\paragraph{What is held fixed.}
The nuclei are classical and, until they are released below, fixed. Spins are collinear, the treatment is nonrelativistic, and the general formulas are in Hartree atomic units. A state is a Slater determinant $\Phi$ of orthonormal orbitals $\varphi_{i\sigma}$ with fixed numbers of up and down electrons, expanded in a finite basis. A global hybrid with Fock fraction $a$, $0\le a\le 1$, assigns to it the energy
\begin{equation}
W[\Phi;a]=T_s+E_{\rm ext}+E_{\rm H}+E_{\rm nn}+aE_x^{\rm F}+(1-a)E_x^{\rm sl}+E_c^{\rm sl}.
\label{eq:hybrid}
\end{equation}
The first four terms are the kinetic, electron--nucleus, Hartree and nucleus--nucleus energies. The semilocal (sl) exchange and correlation energies are functionals of the spin densities and their gradients, and contain no $a$. The Fock exchange energy is
\begin{equation}
E_x^{\rm F}=-\frac12\sum_\sigma\sum_{i,j}^{\rm occ}\iint
\frac{\varphi_{i\sigma}^*(\mathbf r)\varphi_{j\sigma}^*(\mathbf r')\varphi_{j\sigma}(\mathbf r)\varphi_{i\sigma}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r'.
\label{eq:fock}
\end{equation}
Collecting the terms that multiply $a$ gives
\begin{equation}
W[\Phi;a]=A[\Phi]+aB[\Phi],\qquad B=E_x^{\rm F}-E_x^{\rm sl},
\label{eq:linear}
\end{equation}
where $A$ is the semilocal total energy. Each determinant thus defines a straight line in $a$. The generalised Kohn--Sham energy is the lower envelope of these lines,
\begin{equation}
E(a)=\min_{\Phi\in\mathcal S}W[\Phi;a].
\label{eq:min}
\end{equation}
The admissible set $\mathcal S$ may be restricted by symmetry, but it is taken to be closed and independent of $a$, and $A$ and $B$ are taken to be continuous on it. Orthonormal orbitals in a finite basis have bounded coefficients, so $\mathcal S$ is compact and the minimum is attained. A minimiser is written $\Phi_a$.

\paragraph{Why a minimum of straight lines is concave.}
Take two fractions $a$ and $b$ and put $c=\lambda a+(1-\lambda)b$ with $0\le\lambda\le1$. Linearity in Eq.~\eqref{eq:linear} splits the energy of $\Phi_c$ into two parts, and in each part $\Phi_c$ is an admissible trial state:
\begin{equation}
\begin{aligned}
E(c)&=\lambda W[\Phi_c;a]+(1-\lambda)W[\Phi_c;b]\\
&\ge\lambda E(a)+(1-\lambda)E(b).
\end{aligned}
\label{eq:concave}
\end{equation}
This is concavity. The inequality uses the premise that $\mathcal S$ is the same at $a$, $b$ and $c$. It holds separately for each spin state, since each has its own fixed set.

\paragraph{The slope, without differentiating an orbital.}
Use $\Phi_a$ as a trial state at $b$:
\begin{equation}
E(b)\le W[\Phi_a;b]=E(a)+(b-a)B[\Phi_a].
\label{eq:tangent}
\end{equation}
A hybrid energy evaluated on the orbitals of another fraction is therefore an upper bound on the self-consistent energy. Write the same inequality with $a$ and $b$ exchanged, and divide both by $b-a>0$:
\begin{equation}
B[\Phi_b]\le\frac{E(b)-E(a)}{b-a}\le B[\Phi_a].
\label{eq:squeeze}
\end{equation}
Hence $B$ on the self-consistent orbitals does not increase with $a$. Since $B$ is bounded on $\mathcal S$, Eq.~\eqref{eq:squeeze} also shows that $E$ is continuous.

Now let $b$ decrease to $a$. By compactness the $\Phi_b$ have limit points, and by continuity each limit point minimises $W$ at $a$. The left member of Eq.~\eqref{eq:squeeze} thus cannot end below the smallest $B$ among the minimisers at $a$, while the right member may be chosen equal to that smallest value. The right-hand derivative of $E$ is therefore the smallest such $B$; the same argument from below makes the left-hand derivative the largest. If all minimisers at $a$ share one value of $B$, the two agree:
\begin{equation}
\frac{dE}{da}=B[\Phi_a]=E_x^{\rm F}[\Phi_a]-E_x^{\rm sl}[\Phi_a].
\label{eq:slope}
\end{equation}
Where two minimisers with different $B$ cross, $E$ has a kink at which its slope drops.

\paragraph{Where the orbital relaxation went.}
Let $W$ be differentiable and stationary under all variations that keep the orbitals orthonormal. With the spin label absorbed into the orbital index and a Hermitian matrix of Lagrange multipliers $\epsilon_{ji}$, the conditions are the generalised Kohn--Sham equations, projected on the basis:
\begin{equation}
\begin{aligned}
\hat F\varphi_i&=\sum_j\varphi_j\epsilon_{ji},\\
\hat F&=-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm H}+a\hat v_x^{\rm F}+(1-a)v_x^{\rm sl}+v_c^{\rm sl}.
\end{aligned}
\label{eq:gks}
\end{equation}
Here $\hat F\varphi_i=\delta W/\delta\varphi_i^*$, and the nonlocal operator $\hat v_x^{\rm F}$ comes from Eq.~\eqref{eq:fock}. Along a differentiable branch of solutions, with a dot for $d/da$, the chain rule gives
\begin{equation}
\begin{aligned}
\frac{dE}{da}&=B+\sum_i\Big(\langle\dot\varphi_i|\hat F\varphi_i\rangle+\text{c.c.}\Big)\\
&=B+\sum_{i,j}\epsilon_{ji}\frac{d}{da}\langle\varphi_i|\varphi_j\rangle=B.
\end{aligned}
\label{eq:chain}
\end{equation}
The second line uses Eq.~\eqref{eq:gks} and $\epsilon_{ji}^*=\epsilon_{ij}$; its sum vanishes because the overlaps are constant. This proof needs stationarity but no minimum, so it can be carried over to a saddle point.

\paragraph{Releasing the nuclei.}
Let the vector $z$ collect the internal nuclear coordinates and independent real parameters of the determinant, chosen so that the orbitals are orthonormal for every $z$. A basis that moves with the nuclei is included in this way. Assume that $A(z)$ and $B(z)$ have continuous second derivatives. At a stationary point, $\nabla_zW=0$, define the Hessian $H=\nabla_z\nabla_zW$ and the vector $g=\nabla_zB$, and assume that $H$ is nonsingular. The implicit function theorem then gives a differentiable branch $z(a)$. Differentiating $\nabla_zA+a\nabla_zB=0$ along it gives
\begin{equation}
H\dot z=-g.
\label{eq:response}
\end{equation}
For the energy on this branch, $E(a)=W(z(a);a)$,
\begin{equation}
\frac{dE}{da}=B+\nabla_zW\cdot\dot z=B(z(a)).
\label{eq:slopez}
\end{equation}
The geometry moves with $a$, but its motion drops out of the slope because the forces vanish. A second differentiation, with Eq.~\eqref{eq:response}, gives
\begin{equation}
\frac{d^2E}{da^2}=g\cdot\dot z=-g^{\mathsf T}H^{-1}g=-\sum_\mu\frac{(u_\mu\cdot g)^2}{h_\mu},
\label{eq:curv}
\end{equation}
where $h_\mu$ and $u_\mu$ are the eigenvalues and orthonormal eigenvectors of $H$. Relaxation of orbitals and nuclei, absent from the slope, makes up the whole curvature.

\paragraph{A transition state keeps the slope but can lose concavity.}
At a minimum all $h_\mu$ are positive, and Eq.~\eqref{eq:curv} again gives concavity. At a transition state the orbital block of $H$ is taken to be positive definite, and the relaxed energy surface has one direction of negative curvature. The Hessian of that surface is the Schur complement of the orbital block, so by Sylvester's law of inertia $H$ has one negative eigenvalue. Its term in Eq.~\eqref{eq:curv} is nonnegative and can outweigh the others. For a single coordinate $q$ and constants $\kappa>0$ and $\gamma\ne0$, the function $W=-\kappa q^2/2+a\gamma q$ is stationary at $q=a\gamma/\kappa$, where
\begin{equation}
E(a)=\frac{a^2\gamma^2}{2\kappa}.
\end{equation}
This barrier top is convex in $a$.

\paragraph{Barriers, reaction energies and gaps.}
Let $X$ and $Y$ be two stationary points followed as functions of $a$, each with its own orbitals and geometry. Their energy difference, without vibrational contributions, is $\Delta(a)=E_Y(a)-E_X(a)$. Applying Eq.~\eqref{eq:slopez} twice, with a prime for $d/da$, gives
\begin{equation}
\Delta'(a)=B_Y-B_X=\big(E_x^{\rm F}-E_x^{\rm sl}\big)_Y-\big(E_x^{\rm F}-E_x^{\rm sl}\big)_X.
\label{eq:diff}
\end{equation}
With $X$ the reactant and $Y$ the transition state, $\Delta$ is a barrier, and it rises with $a$ when $B_Y>B_X$. With $Y$ the product, $\Delta$ is a reaction energy; with $X$ and $Y$ two spin states, it is a spin gap. The transition state cancels between the forward and reverse barriers, so their slopes differ by the slope of the reaction energy. The curvature $\Delta''=E_Y''-E_X''$ has no fixed sign even for two minima, because it is then a difference of two nonpositive numbers.

\paragraph{In what sense the slope fixes $a$.}
Let $\Delta_{\rm ref}$ be a reference value of the same energy difference, and seek $a_*$ with $\Delta(a_*)=\Delta_{\rm ref}$. At a starting fraction $a_0$ put $\eta=\Delta_{\rm ref}-\Delta(a_0)$. If $\Delta'(a_0)\ne0$, the tangent reaches the reference at
\begin{equation}
a_1=a_0+\frac{\eta}{B_Y(a_0)-B_X(a_0)}.
\label{eq:newton}
\end{equation}
This is one step of Newton's method, and it needs no calculation at a second fraction. If a root $a_*$ exists on the same branches, Taylor's theorem gives $\eta=\Delta'(a_0)(a_*-a_0)+\tfrac12\Delta''(\xi)(a_*-a_0)^2$ for some $\xi$ between $a_0$ and $a_*$. Subtracting $\eta=\Delta'(a_0)(a_1-a_0)$ leaves
\begin{equation}
a_*-a_1=-\frac{\Delta''(\xi)}{2\Delta'(a_0)}\,(a_*-a_0)^2.
\label{eq:error}
\end{equation}

Existence and uniqueness of the root need a further argument. Suppose that both branches are concave on $[a_0,b]$. Each $B$ then lies between its values at the two ends, so throughout the interval
\begin{equation}
s_-\equiv B_Y(b)-B_X(a_0)\le\Delta'(a)\le B_Y(a_0)-B_X(b)\equiv s_+.
\label{eq:bounds}
\end{equation}
If $s_->0$, the difference $\Delta$ increases strictly, and a reference between $\Delta(a_0)$ and $\Delta(b)$ is met at a single fraction. Integrating Eq.~\eqref{eq:bounds} from $a_0$ to $a_*$ gives $s_-(a_*-a_0)\le\eta\le s_+(a_*-a_0)$, that is,
\begin{equation}
a_0+\frac{\eta}{s_+}\le a_*\le a_0+\frac{\eta}{s_-}.
\label{eq:bracket}
\end{equation}
The case $s_+<0$ follows by exchanging $X$ and $Y$. For a barrier, the concavity of the transition-state branch is an additional premise, to be checked with Eq.~\eqref{eq:curv}.

\paragraph{A model for the spin gap of octahedral Fe$^{2+}$.}
Consider a $d^6$ ion in a rigid octahedron of oxygen ligands, as a model of the kind of centre found in $\mathrm{Fe(H_2O)_6^{2+}}$. All parameters are assumed, and the results are those of the model. Ten electrons occupy five $d$ orbitals at energy $\epsilon_d$ and two ligand combinations of $e_g$ symmetry at energy zero. Each $e_g$ orbital couples to its ligand partner with matrix element $-t$; the $t_{2g}$ orbitals are uncoupled.

For a given spin, an $e_g$--ligand pair holding two electrons has $d$ occupation 1 and no hopping energy. A pair holding one electron is called open. Its orbital $\sqrt{x}\,|d\rangle+\sqrt{1-x}\,|L\rangle$ has $d$ occupation $x$ and hopping energy $-2t\sqrt{x(1-x)}$. The admissible set is defined by giving all $k$ open pairs the same $x$ in $[0,1]$. The $d$ populations $N_\sigma$ of the high-spin state (HS, $t_{2g}^4e_g^2$) and the low-spin state (LS, $t_{2g}^6$) are
\begin{equation}
\begin{aligned}
\text{HS:}&\quad k=2,\quad N_\uparrow=5,\quad N_\downarrow=1+2x,\\
\text{LS:}&\quad k=4,\quad N_\uparrow=N_\downarrow=3+2x.
\end{aligned}
\end{equation}
In both states the total is $N=6+kx$, and the squared occupations of the $d$ spin orbitals sum to $6+kx^2$.

The interaction acts within the $d$ shell, with one direct integral $U$ for all pairs of orbitals, self-terms included, and one exchange integral $J$ between different orbitals. Then $E_{\rm H}=UN^2/2$. In the Fock energy each squared occupation carries $-U/2$ and each ordered pair of different orbitals of equal spin carries $-J/2$ times the product of their occupations. Semilocal exchange is taken in the local form, proportional to $-\sum_\sigma\int n_\sigma^{4/3}\,d\mathbf r$, with $n_\sigma$ equal to $N_\sigma$ times a fixed profile, which defines a constant $C$. Thus
\begin{equation}
E_x^{\rm F}=-\frac{U-J}{2}(6+kx^2)-\frac J2\sum_\sigma N_\sigma^2,\qquad
E_x^{\rm sl}=-C\sum_\sigma N_\sigma^{4/3}.
\label{eq:modelx}
\end{equation}
The model has no correlation term. Put $D=\epsilon_d+6U$ and drop the constant $6\epsilon_d+18U$, which is common to both states:
\begin{equation}
W=Dkx+\tfrac12Uk^2x^2-2kt\sqrt{x(1-x)}+(1-a)E_x^{\rm sl}+aE_x^{\rm F}.
\label{eq:modelW}
\end{equation}

\paragraph{Self-consistency in the model.}
Let $\nu$ be the population of a spin that has open pairs: $1+2x$ for HS and $3+2x$ for LS. There are $k/2$ such spins, so $\partial W/\partial x=0$ becomes
\begin{equation}
D+Ukx-\tfrac43(1-a)C\nu^{1/3}-a\big[(U-J)x+J\nu\big]=\frac{t(1-2x)}{\sqrt{x(1-x)}}.
\label{eq:scf}
\end{equation}
The quantities entering Eq.~\eqref{eq:curv} are the scalars
\begin{equation}
\begin{aligned}
g&=k\Big[\tfrac43C\nu^{1/3}-(U-J)x-J\nu\Big],\\
H&=k\Big[Uk-\tfrac89(1-a)C\nu^{-2/3}-a(U+J)+\frac{t}{2[x(1-x)]^{3/2}}\Big].
\end{aligned}
\label{eq:gH}
\end{equation}
Since $k\ge2$ and $\nu\ge1$, positive parameters with $U>J$ and $2U>8C/9$ make $H>0$ for every $a$ in $[0,1]$. The hopping term sends $\partial W/\partial x$ to $-\infty$ at $x=0$ and to $+\infty$ at $x=1$. Each spin state therefore has one minimum, it is interior, and $E(a)$ has no kink.

\paragraph{Numbers.}
Assume $U=5$~eV, $J=0.8$~eV, $C=2.2$~eV, $D=7$~eV and $t=1.5$~eV, which satisfy these conditions. Define $\Delta=E_{\rm LS}-E_{\rm HS}$, positive when high spin lies lower. Solving Eq.~\eqref{eq:scf} gives the following values, with energies in eV.
\begin{center}
\begin{tabular}{ccccccc}
\hline
$a$ & $x_{\rm HS}$ & $x_{\rm LS}$ & $B_{\rm HS}$ & $B_{\rm LS}$ & $\Delta$ & $\Delta'$\\
\hline
0 & 0.0784 & 0.0864 & -1.680 & -0.203 & 0.768 & 1.477\\
1/2 & 0.0609 & 0.0734 & -1.745 & -0.277 & 1.504 & 1.468\\
1 & 0.0473 & 0.0615 & -1.797 & -0.349 & 2.234 & 1.449\\
\hline
\end{tabular}
\end{center}
Both $B$ columns decrease, as Eq.~\eqref{eq:squeeze} requires. Setting $x=0$ in Eq.~\eqref{eq:modelx} isolates the ionic part of the slope,
\begin{equation}
4J-C\big(5^{4/3}+1-2\cdot3^{4/3}\big)=1.228~\text{eV},
\end{equation}
where $4J$ counts the ten equal-spin pairs of HS against the six of LS. Mixing with the ligands supplies the remaining 0.249~eV at $a=0$. There the curvatures $-g^2/H$ are $-0.142$~eV for HS and $-0.150$~eV for LS; their difference is less than a quarter of either in magnitude.

Take an assumed reference gap $\Delta_{\rm ref}=1.2$~eV, which lies between $\Delta(0)$ and $\Delta(1)$. With $a_0=0$ and $b=1$, Eq.~\eqref{eq:bounds} gives $s_-=1.331$~eV and $s_+=1.595$~eV. Since $s_->0$, Fock exchange favours the high-spin state over the whole interval, and the matching fraction is unique. Equation~\eqref{eq:bracket} confines it to $0.271\le a_*\le0.325$. The semilocal orbitals alone give $a_1=0.2926$ through Eq.~\eqref{eq:newton}, and repeating that step with self-consistent orbitals converges to $a_*=0.2930$, the fraction at which the model reproduces the reference gap.

The self-consistent gap rises almost linearly with $a$, its slope falling only from 1.477~eV at $a=0$ to 1.468~eV at $a=1/2$, which is why a single Newton step comes so close. It is plotted over this range, with $U$, $J$, $C$, $D$ and $t$ fixed as above, between the bounds $\Delta(0)+s_\pm a$ that follow from the concavity of each spin state's energy. The bounds reach $\Delta_{\rm ref}$ at $a=0.271$ and $a=0.325$, the ends of the bracket, and the gap itself crosses it between them, at $a_*$.

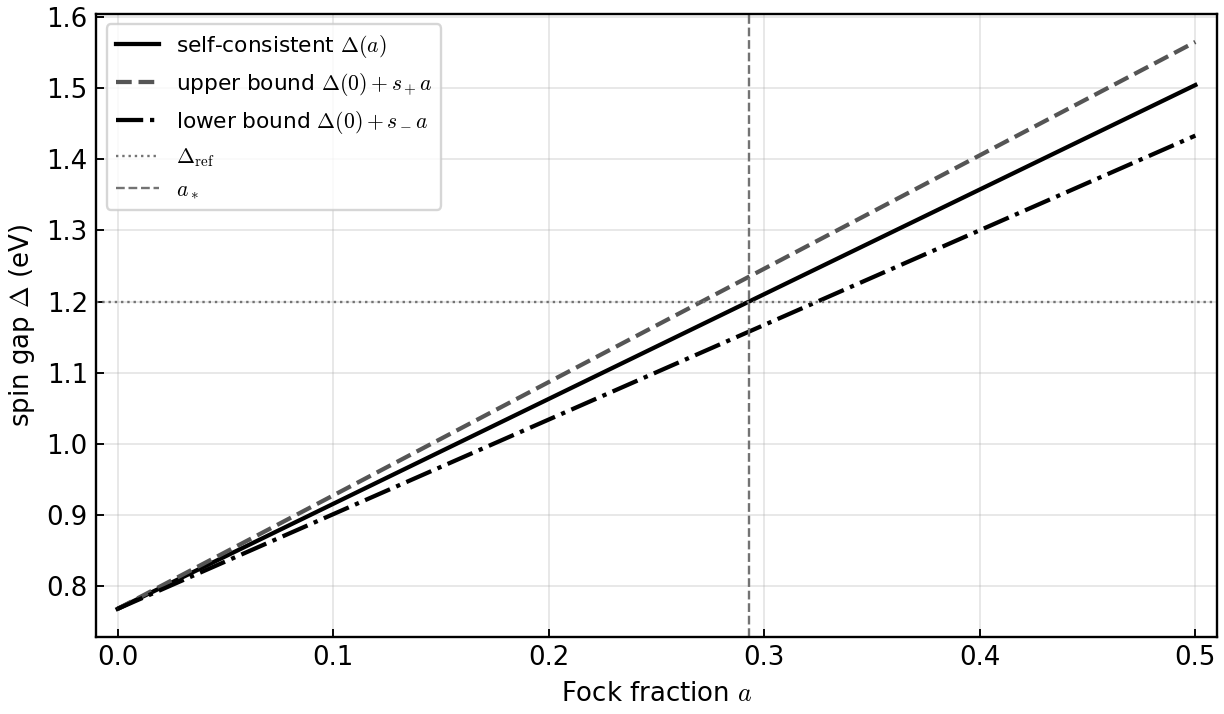

